Does a shuttled electron leave the ground valley if the valley splitting is constant but the valley phase rotates?

I am modelling an electron in a silicon quantum dot that is carried along a channel at constant speed v. The interface is nearly flat, and in my model the valley splitting E is the same at every position. The phase of the intervalley coupling, however, advances linearly with position, with gradient q. In the case I care about it makes one full turn per micrometre. The electron starts in the local ground valley.

The two levels keep a constant distance from each other, and at each position I can remove the phase by redefining the valley states. Does it follow that the electron stays in the ground valley? If not, what is the excited probability after a time T, and does it build up with the distance travelled? I would like a derivation that pins down the factors of 2, and a numerical example.

Answer

It does not follow. The redefinition that removes the phase depends on position, so for a moving electron it depends on time, and its time derivative couples the two valley levels. Under the premises below, the probability of finding the electron in the local excited valley after a time T is

P(T) = [(ħqv)² / (E² + (ħqv)²)] · sin²( √(E² + (ħqv)²) · T/(2ħ) ).   (1)

This probability oscillates with T under a ceiling that is independent of the distance travelled.

1. Premises and conventions

(a) Two states. The electron stays in the lowest orbital of the dot, and its spin is decoupled from the valley. Its state is ψ = c₊|+⟩ + c₋|−⟩, written as the column (c₊, c₋). The states |+⟩ and |−⟩ are orthonormal and belong to the two valleys at wave vectors +k₀ and −k₀ along the growth axis z. Their phases are fixed relative to the crystal and do not depend on where the dot is.

(b) Closed evolution. The state obeys iħ dψ/dt = Hψ, with no relaxation and no noise.

(c) Hamiltonian. The two valleys have the same diagonal energy, which is taken as the zero of energy. With the dot centred at x, the intervalley matrix element is

Δ(x) = ⟨+|H|−⟩ = (E/2) exp(−iφ),   φ = φ₀ + qx,   (2)

where E > 0, q and φ₀ are real constants. With matrices written row by row,

H = (E/2) [ [0, exp(−iφ)], [exp(iφ), 0] ].   (3)

Thus E = 2|Δ| is the full splitting between the two levels, and q is the gradient of the phase φ of the coupling, in radians per unit length. One phase turn takes a distance λ = 2π/|q|. The phase φ is treated as a continuous variable and is not reduced modulo 2π.

(d) Motion. The dot follows the prescribed path x = vt, with constant v > 0, for 0 ≤ t ≤ T. It covers the distance L = vT and is at rest before and after.

(e) Preparation and measurement. At t = 0 the electron is in the lower eigenstate of H at x = 0. The quantity P(T) is the squared modulus of the overlap of ψ(T) with the upper eigenstate of H at x = L.

These five premises are the range of validity of (1). None of them restricts the size of ħqv relative to E.

2. How a tilted interface produces premise (c)

Take a model interface that is a plane, z = sx, with slope s. Let the wave function in valley ± be c± F(r − R) exp(±ik₀z), where F is a real, normalised envelope shared by both valleys and R is the centre of the dot. The two valley components are treated as orthogonal. Assume that moving the dot translates both F and the confining potential U rigidly along the interface, so that R = (x, 0, sx).

In this model the intervalley element is the matrix element of the potential between the two components,

Δ(x) = C ∫ F(r − R)² U(r − R) exp(−2ik₀z) d³r,

where the constant C stands for the lattice-periodic parts of the Bloch functions. Substitute r = R + r′, so that z = sx + z′. The factor exp(−2ik₀sx) comes out of the integral, and what remains is the integral for a dot at the origin:

Δ(x) = exp(−2ik₀sx) Δ(0).

For Δ(0) ≠ 0 this has the form (2), with

E = 2|Δ(0)|,   q = 2k₀s.   (4)

The modulus is constant because the dot has the same surroundings at every position. The phase turns because the dot rises relative to the crystal, and it completes one turn for each rise of π/k₀.

The same substitution in the diagonal elements, which contain no factor exp(−2ik₀z), shows that they are independent of x. The motion of the envelope adds to each of them the term −iħ ∫ F (∂F/∂t) d³r. Since F is real, this equals −(iħ/2) d/dt ∫ F² d³r, which vanishes by normalisation. The amplitudes c₊ and c₋ therefore evolve under (3) with no further term.

3. The local valley states

Define

|g⟩ = (1/√2) ( exp(−iφ/2), −exp(iφ/2) ),
|e⟩ = (1/√2) ( exp(−iφ/2), exp(iφ/2) ).   (5)

Both have unit norm, and ⟨e|g⟩ = (1 − 1)/2 = 0. Applying (3) to |e⟩ gives the upper component (E/2) exp(−iφ) exp(iφ/2)/√2 = (E/2) exp(−iφ/2)/√2 and the lower component (E/2) exp(iφ/2)/√2. For |g⟩ the same multiplication gives each of its components times −E/2. Hence

H|g⟩ = −(E/2)|g⟩,   H|e⟩ = +(E/2)|e⟩.

So |g⟩ is the local ground valley and |e⟩ is the local excited valley. The eigenvalues are independent of φ, but the eigenvectors are not. Differentiating (5) multiplies each upper component by −i/2 and each lower component by +i/2. That reverses the relative sign of the components and turns one state into the other:

d|g⟩/dφ = −(i/2)|e⟩,   d|e⟩/dφ = −(i/2)|g⟩.   (6)

With dφ/dx = q, it follows that ⟨e| d/dx |g⟩ = −iq/2.

No choice of phases for the local states removes this matrix element. Replace |g⟩ by exp(iχ)|g⟩ and |e⟩ by exp(iξ)|e⟩, with arbitrary smooth real functions χ(x) and ξ(x). The term containing dχ/dx is multiplied by ⟨e|g⟩ = 0, so the element becomes exp(i(χ − ξ)) · (−iq/2). Its modulus is still |q|/2.

4. Equations of motion in the local basis

The two local states form a complete basis at every instant, so the state can be written as

ψ(t) = a(t)|g⟩ + b(t)|e⟩,

with |g⟩ and |e⟩ evaluated at φ = φ₀ + qvt. By premise (e), a(0) = 1, b(0) = 0 and P(T) = |b(T)|².

By premise (d), dφ/dt = qv. The product rule and (6) then give

dψ/dt = (da/dt)|g⟩ + (db/dt)|e⟩ − (iqv/2)(a|e⟩ + b|g⟩).

Multiply by iħ and abbreviate

W = ħqv,   (7)

which is an energy with the sign of q. Because i · (−i) = 1, the Schrödinger equation becomes

iħ(da/dt)|g⟩ + iħ(db/dt)|e⟩ + (W/2)(a|e⟩ + b|g⟩) = −(E/2)a|g⟩ + (E/2)b|e⟩.

Taking the scalar product with ⟨g| and then with ⟨e| gives

iħ da/dt = −(E/2)a − (W/2)b,
iħ db/dt = −(W/2)a + (E/2)b.   (8)

In matrix form the column (a, b) evolves under

K = −(1/2) [ [E, W], [W, −E] ].   (9)

The diagonal part of K is what the redefinition in the question yields at a fixed position. The off-diagonal part −W/2 comes from the time dependence of that redefinition. It vanishes for a dot at rest, so |b|² stays constant once the dot has stopped. The initial phase φ₀ has dropped out, and since E, q and v are constants, K is independent of time.

5. Solution

The solution of (8) is (a, b) = exp(−iKt/ħ) (1, 0). To evaluate the exponential, square K. The diagonal entries of the square are (E² + W²)/4, and the off-diagonal entries are (EW − WE)/4 = 0. With 𝟙 the unit matrix,

K² = (ħΩ/2)² 𝟙,   where   ħΩ = √(E² + W²).   (10)

Every even power of K is therefore a multiple of 𝟙, and every odd power is a multiple of K. In the exponential series the even terms sum to a cosine and the odd terms to a sine:

exp(−iKt/ħ) = cos(Ωt/2) 𝟙 − i [K/(ħΩ/2)] sin(Ωt/2).

By (9), the matrix K sends (1, 0) to (−E/2, −W/2). Hence

a(t) = cos(Ωt/2) + i (E/(ħΩ)) sin(Ωt/2),
b(t) = i (W/(ħΩ)) sin(Ωt/2).   (11)

These amplitudes have the required initial values. They are normalised, because |a|² + |b|² = cos²(Ωt/2) + [(E² + W²)/(ħΩ)²] sin²(Ωt/2) = 1 by (10).

Taking the squared modulus of b at t = T gives

P(T) = A sin²(ΩT/2),   A = W²/(E² + W²).   (12)

With W = ħqv and Ω from (10), this is (1). It is even in q, so the sense in which the phase turns does not affect the probability.

6. Why the excitation does not build up

The ceiling A can also be obtained from a conservation law, without solving the equations. Since K is Hermitian and independent of time, its expectation value is conserved. From (9), with |b|² = P and |a|² = 1 − P,

⟨K⟩ = −(E/2)(1 − 2P) − W Re(a*b),

where a* is the complex conjugate of a. At t = 0 this equals −E/2. Equating the two values gives

EP = W Re(a*b).

The right side is at most |W| |a| |b| = |W| √(P(1 − P)). Squaring, and dividing by P when P is not zero, gives E²P ≤ W²(1 − P). Therefore P ≤ W²/(E² + W²) = A at all times, however long the channel is.

The oscillation under this ceiling is an interference between the two eigenvectors of K. Define an angle θ between −π/2 and π/2 by

cos θ = E/(ħΩ),   sin θ = W/(ħΩ).

Then K = −(ħΩ/2) [ [cos θ, sin θ], [sin θ, −cos θ] ]. By the angle-difference formulas, its eigenvectors in the (a, b) basis are

u₁ = ( cos(θ/2), sin(θ/2) ),   with eigenvalue −ħΩ/2,
u₂ = ( −sin(θ/2), cos(θ/2) ),   with eigenvalue +ħΩ/2.

An electron prepared in u₁ would keep the constant excited weight sin²(θ/2) throughout the motion. The electron of premise (e) starts instead in (1, 0) = cos(θ/2) u₁ − sin(θ/2) u₂. The two parts acquire the phase factors exp(iΩt/2) and exp(−iΩt/2), so the excited amplitude is

b = sin(θ/2) cos(θ/2) [exp(iΩt/2) − exp(−iΩt/2)] = i sin θ sin(Ωt/2).

This agrees with (11) and identifies the ceiling as A = sin²θ.

7. Consequences for the choice of speed

The probability (12) has the period 2π/Ω in T. It reaches A at odd multiples of π/Ω and returns to zero at even multiples. Since sin² averages to 1/2, the mean of P over one period of arrival times is A/2.

Suppose that P must not exceed a tolerance p, with 0 < p < 1, whatever the duration. Because the ceiling is attained, this is equivalent to A ≤ p, that is, to W²(1 − p) ≤ pE². For q ≠ 0 the condition on the speed is

v ≤ (E/(ħ|q|)) √(p/(1 − p)).   (13)

The speed scale is thus E/(ħ|q|), at which |W| = E and A = 1/2.

For a channel of fixed length, put T = L/v in (12) and define the wave number κ = E/(ħv). Then Ω = v√(q² + κ²), and

P = [q²/(q² + κ²)] sin²( L√(q² + κ²)/2 ).   (14)

This vanishes when L√(q² + κ²) = 2πn with n an integer. Solving for the speed gives

vₙ = EL / ( ħ√((2πn)² − (qL)²) ),   n > |q|L/(2π).   (15)

At each of these speeds the electron arrives in the local ground valley with probability 1.

8. The fast and slow limits

Let κ tend to zero at fixed L, which corresponds to high speed or vanishing splitting. Equation (14) then tends to sin²(qL/2). This can be checked directly. The eigenvalues of H are ±E/2 and the transit time is L/v, so the change of ψ in the fixed basis tends to zero with EL/(ħv) = κL. The electron arrives in its initial state, and by (5) the overlap of that state with the excited valley at the destination is

⟨e at φ₀ + qL | g at φ₀⟩ = (1/2)[exp(iqL/2) − exp(−iqL/2)] = i sin(qL/2).

Its squared modulus is sin²(qL/2), as required.

For slow motion the expansion parameter is η = W/E. To first order in η, insert the uncoupled solution a = exp(iEt/(2ħ)) into the second line of (8) and integrate from b(0) = 0:

b(T) ≈ (iW/(2ħ)) ∫₀ᵀ exp(−iE(T − t)/(2ħ)) exp(iEt/(2ħ)) dt = iη sin(ET/(2ħ)).

The corresponding probability is

P₁ = η² sin²(ET/(2ħ)).   (16)

Its error can be bounded by comparison with (12). The prefactors differ by η² − A = η⁴/(1 + η²), which is at most η⁴. The arguments of the sines differ by (√(1 + η²) − 1) ET/(2ħ), which is at most η²ET/(4ħ), because √(1 + η²) ≤ 1 + η²/2. The slope of sin² is at most 1 in magnitude. Adding the two contributions gives

|P − P₁| ≤ η⁴ (1 + ET/(4ħ)).   (17)

So for small η the ceiling grows as the square of the speed and of the phase gradient, and falls as the inverse square of the splitting. For P₁ to follow the individual oscillations with an error small compared with η², it is sufficient that both η² and η²ET/(4ħ) be small compared with 1.

9. Numerical illustration: one phase turn per micrometre

Take a nearly flat interface with one phase turn in λ = 1 μm, so that q = 2π/λ = 6.28 μm⁻¹. For the model, assume a valley splitting E = 40 μeV and a valley wave number k₀ = 10 nm⁻¹. The results below belong to this model. The dot moves at v = 10 m/s over L = 4 μm, which takes T = 400 ns.

By (4), the phase gradient corresponds to an interface slope s = q/(2k₀) = 3.14 × 10⁻⁴, or a rise of 0.314 nm per phase turn. The assumed k₀ enters this conversion and does not enter the probabilities.

The coupling energy (7) is W = ħqv = 0.0414 μeV, so η = W/E = 0.00103. From (12), the ceiling on the excited probability is

A = 1.07 × 10⁻⁶,

and the mean over one period of arrival times is A/2 = 5.34 × 10⁻⁷.

The period of the oscillation is 2π/Ω = 103 ps, during which the dot advances by 1.03 nm. The whole trip contains ΩT/(2π) = 3868.785 periods. With the inputs taken at face value, sin²(ΩT/2) = 0.391, and the probability on arrival is

P(T) = 4.18 × 10⁻⁷.

The first-order formula (16) gives P₁ = 4.25 × 10⁻⁷. The difference, 6.79 × 10⁻⁹, lies within the bound (17), which is 6.95 × 10⁻⁹.

At this T, a change of ħΩ by πħ/T = 0.00517 μeV shifts the argument of the sine by π/2, the separation between a zero and a maximum. That change is a fraction 1.29 × 10⁻⁴ of the splitting. The value of P(T) therefore depends on the splitting at this level of precision, whereas the ceiling A contains no such phase.

Finally, the speed scale of the model is E/(ħq) = 9.67 km/s. For a tolerance p = 0.0001, condition (13) allows speeds up to 96.7 m/s. The chosen 10 m/s is below that limit, and at this speed the excited probability does not exceed A = 1.07 × 10⁻⁶ for any length of channel.

Motion at the chosen 10 m/s is compared below with motion at half and at twice that speed, by plotting (12) against the distance vT over the first few nanometres, with E = 40 μeV and λ = 1 μm held fixed. At each speed P returns to zero after every period and its maxima all have the same height, so the excitation does not build up. Since η is small, doubling the speed raises the ceiling very nearly fourfold and doubles the distance between the zeros.

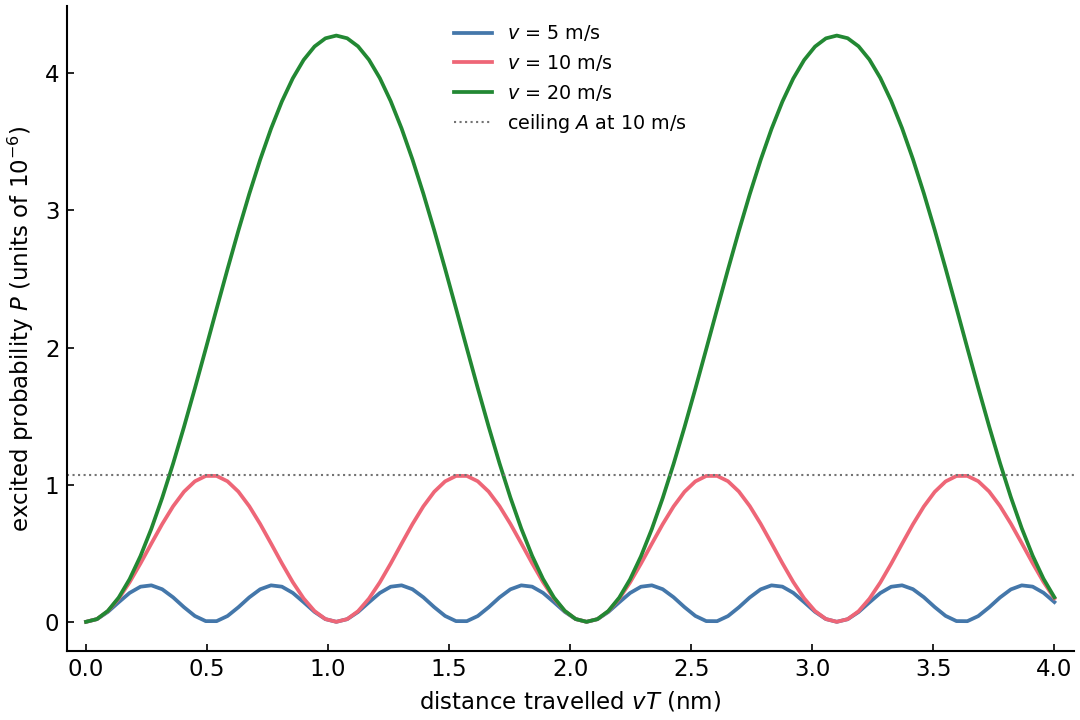

